# Fluorine transmission through a trapping film: from inverse to exponential

## Premises

A film of thickness $h$ covers silicon. It is a model of a fluorine-poor fluorocarbon layer deposited from C₄F₆, defined by five premises.

1. Mobile fluorine, of concentration $c$, diffuses along the depth $x$ with a constant coefficient $D$. The plasma side is at $x=0$ and the silicon at $x=h$.
2. The film binds mobile fluorine irreversibly at the rate $k_t c$ per unit volume. "Fluorine-poor" means here that binding sites are in such excess that $k_t$ stays constant.
3. The concentration just inside the plasma side is held at $c_0$, whatever the thickness.
4. The silicon is a perfect sink, so $c=0$ at $x=h$.
5. The thickness is fixed and the concentration is steady.

We want the flux $J$ into the silicon, in atoms per unit area and time.

> **Predict.** Which length can be built from $D$ and $k_t$?

The ratio $D/k_t$ is an area, so the length against which $h$ is to be measured is

$$L=\sqrt{D/k_t}.$$

## Step 1. One trapping site

Replace the film by sites $j=0,1,\dots,N$ with spacing $a=h/N$. Site 0 is held at $c_0$, and site $N$ is the sink. Each link carries the flux $g(c_j-c_{j+1})$, and each interior site removes the flux $s\,c_j$. A linear profile along each link and a trapping slab of width $a$ around each site give the *simple coefficients*

$$g=\frac{D}{a},\qquad s=k_t a,\qquad \kappa\equiv\frac{s}{g}=\frac{a^2}{L^2}.$$

The smallest chain that traps anything has $N=2$, with one interior site. What arrives there either passes on or is bound:

$$g(c_0-c_1)=g\,c_1+s\,c_1 .$$

Hence $c_1=c_0/(2+\kappa)$, and the flux into the sink is

$$J_2=g\,c_1=\frac{g\,c_0}{2+\kappa}.$$

> **Predict.** Thicken the film by stretching this chain, with $a=h/2$. Does the flux fall exponentially?

It does not. Substitution gives

$$J_2=\frac{Dc_0/h}{1+h^2/(8L^2)},$$

which passes from $1/h$ to $1/h^3$. With the simple coefficients, one site yields a power law at both ends.

## Step 2. Add sites at fixed spacing

The balance at any interior site is

$$c_{j-1}+c_{j+1}=(2+\kappa)\,c_j .$$

Count backwards from the sink by writing $c_{N-m}=P_m\,c_{N-1}$. Then

$$P_0=0,\qquad P_1=1,\qquad P_{m+1}=(2+\kappa)P_m-P_{m-1}.$$

Since $c_0=P_N\,c_{N-1}$, the flux is $J_N=g\,c_0/P_N$. The next two terms are $P_2=2+\kappa$ and $P_3=3+4\kappa+\kappa^2$.

> **Predict.** How does $P_m$ grow when $\kappa=0$? What kind of trial solution fits when $\kappa>0$?

Without trapping, $P_m=m$. The links act as equal resistances in series, and $J_N=Dc_0/h$.

With trapping, try $e^{\pm m\theta}$. Both solve the recurrence if

$$2\cosh\theta=2+\kappa,\qquad\text{that is,}\qquad \kappa=4\sinh^2(\theta/2),$$

where we take $\theta>0$. The combination with $P_0=0$ and $P_1=1$ is $P_m=\sinh(m\theta)/\sinh\theta$. Therefore

$$\boxed{J_N=g\,c_0\,\frac{\sinh\theta}{\sinh N\theta}}$$

For $N\theta\ll1$, each hyperbolic sine reduces to its argument and $J_N\simeq g\,c_0/N$. For $N\theta\gg1$, the growing exponential dominates the denominator and $J_N\simeq2g\,c_0\sinh\theta\;e^{-N\theta}$. The chain thus contains both the inverse and the exponential law.

> **Predict.** By what factor does the flux drop when the number of links is doubled?

From $\sinh2y=2\sinh y\cosh y$,

$$\frac{J_N}{J_{2N}}=2\cosh N\theta .$$

The factor is close to 2 for a thin film and grows as $e^{N\theta}$ for a thick one.

## Step 3. Compare with the continuous film

Fick's law and the five premises give

$$D\,\frac{d^2c}{dx^2}=k_t c,\qquad c(0)=c_0,\qquad c(h)=0 .$$

> **Predict.** Use the chain to guess the profile. What replaces $N\theta$?

The solutions are $e^{\pm x/L}$, so $h/L$ replaces $N\theta$. The combination that meets both boundary conditions is

$$c(x)=c_0\,\frac{\sinh[(h-x)/L]}{\sinh(h/L)} .$$

Evaluating $-D\,dc/dx$ at $x=h$ gives the general statement:

$$\boxed{J=\frac{Dc_0}{L\sinh(h/L)}}$$

Its limits for $h\ll L$ and $h\gg L$ are, respectively,

$$J_{\rm thin}=\frac{Dc_0}{h},\qquad J_{\rm thick}=\frac{2Dc_0}{L}\,e^{-h/L}.$$

With the simple coefficients, the chain has $\theta=2\,\mathrm{arsinh}(a/2L)$ and $\sinh\theta=(a/L)\sqrt{1+\kappa/4}$. Thus

$$\frac{J_N}{J}=\sqrt{1+\frac{\kappa}{4}}\;\frac{\sinh(Na/L)}{\sinh N\theta}.$$

Because $\theta<a/L$, both factors exceed 1, and the chain transmits more than the continuous film. Both tend to 1 as $a\to0$ at fixed $h$.

> **Predict.** Can another choice of $g$ and $s$ remove the difference at finite spacing?

The boxed formulas coincide for every $N$ if $\theta=a/L$ and $g\sinh\theta=D/L$. With $s=\kappa g$, these conditions give the *matched coefficients*

$$g=\frac{D}{L\sinh(a/L)},\qquad s=\frac{2D}{L}\tanh\frac{a}{2L}.$$

Now even the single interior site of Step 1, with $a=h/2$, reproduces the general statement exactly:

$$\frac{g\,c_0}{2+\kappa}=\frac{Dc_0}{2L\sinh(h/2L)\cosh(h/2L)}=\frac{Dc_0}{L\sinh(h/L)} .$$

## Step 4. Locate the crossover

> **Predict.** At what thickness do the two limiting curves intersect?

They do not intersect. Put $u=h/L$. For $u>0$ we have $u<\sinh u<e^u/2$, so $J_{\rm thick}<J<J_{\rm thin}$. The ratios are

$$\frac{J}{J_{\rm thin}}=\frac{u}{\sinh u},\qquad \frac{J_{\rm thick}}{J}=1-e^{-2u}.$$

The first falls steadily from 1 to 0, and the second rises steadily from 0 to 1. Define the crossover as the single point $u_*$ where they are equal. Solving numerically gives $u_*$ = 0.975. Using the thin law below $u_*$ and the thick law above it therefore gives $J$ to within a factor of 1.17.

## Step 5. Numbers

Take these assumed parameters of the model film:

- $D$ = 1.5 × 10⁻¹⁰ cm²/s
- $k_t$ = 1.0 × 10⁴ s⁻¹
- $c_0$ = 1.0 × 10¹⁹ cm⁻³
- $a$ = 0.50 nm

Then $L$ = 1.22 nm, and the crossover lies at 1.19 nm. The simple coefficients give $\kappa=1/6$ and $e^\theta=3/2$, so $\theta$ = 0.4055, against $a/L$ = 0.4082. In a thick film, each added link multiplies the chain's flux by a factor that approaches $2/3$.

The table lists the model's fluxes in cm⁻² s⁻¹, with the simple coefficients for the chain.

| $N$ | $h$ (nm) | Chain $J_N$ | Continuum $J$ | $J_{\rm thin}$ | $J_{\rm thick}$ |
|---|---|---|---|---|---|
| 1 | 0.5 | 3.00 × 10¹⁶ | 2.92 × 10¹⁶ | 3.00 × 10¹⁶ | 1.63 × 10¹⁶ |
| 2 | 1.0 | 1.38 × 10¹⁶ | 1.35 × 10¹⁶ | 1.50 × 10¹⁶ | 1.08 × 10¹⁶ |
| 4 | 2.0 | 5.14 × 10¹⁵ | 4.97 × 10¹⁵ | 7.50 × 10¹⁵ | 4.78 × 10¹⁵ |
| 8 | 4.0 | 9.77 × 10¹⁴ | 9.36 × 10¹⁴ | 3.75 × 10¹⁵ | 9.35 × 10¹⁴ |
| 16 | 8.0 | 3.81 × 10¹³ | 3.57 × 10¹³ | 1.88 × 10¹⁵ | 3.57 × 10¹³ |

The first doubling divides the chain's flux by 2.17, and the last by 25.7. The chain exceeds the continuum by 2.9% at $N=2$ and by 6.7% at $N=16$. A single interior site stretched over the thickest film gives 8.3 times the continuum flux with the simple coefficients, and the continuum flux itself with the matched ones.

Over what range of thickness does each approximation follow the continuum flux? On logarithmic axes, with the model film's $D$, $k_t$ and $c_0$ held fixed, $J$ leaves the straight line $J_{\rm thin}$ and joins $J_{\rm thick}$ around the crossover at 1.19 nm, although the two limits never meet. With the simple coefficients, the chain of fixed spacing $a$ = 0.50 nm (points) stays close to $J$ at every tabulated thickness, whereas the single stretched site of Step 1 falls only as a power law and transmits too much through a thick film.

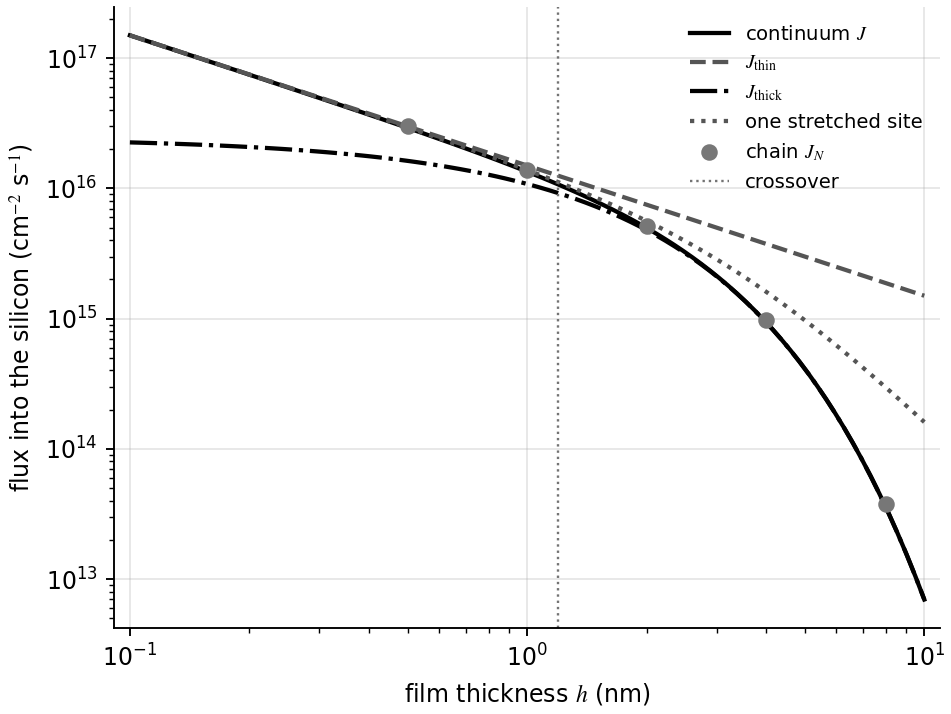

## Step 6. Change the trapping rate

> **Predict.** Make $k_t$ four times larger at fixed $D$, $c_0$ and $h$. Is a thin or a thick film affected more?

The length $L$ halves, so the new flux $J'$ obeys

$$\frac{J'}{J}=\frac{2\sinh u}{\sinh2u}=\frac{1}{\cosh u},$$

with $u$ formed from the original $L$. The model film of 1.0 nm keeps 73.9% of its flux, while the film of 8.0 nm keeps 0.29%. The trapping rate drops out of the flux in the thin limit, and in the thick limit it enters the exponent as $h\sqrt{k_t/D}$.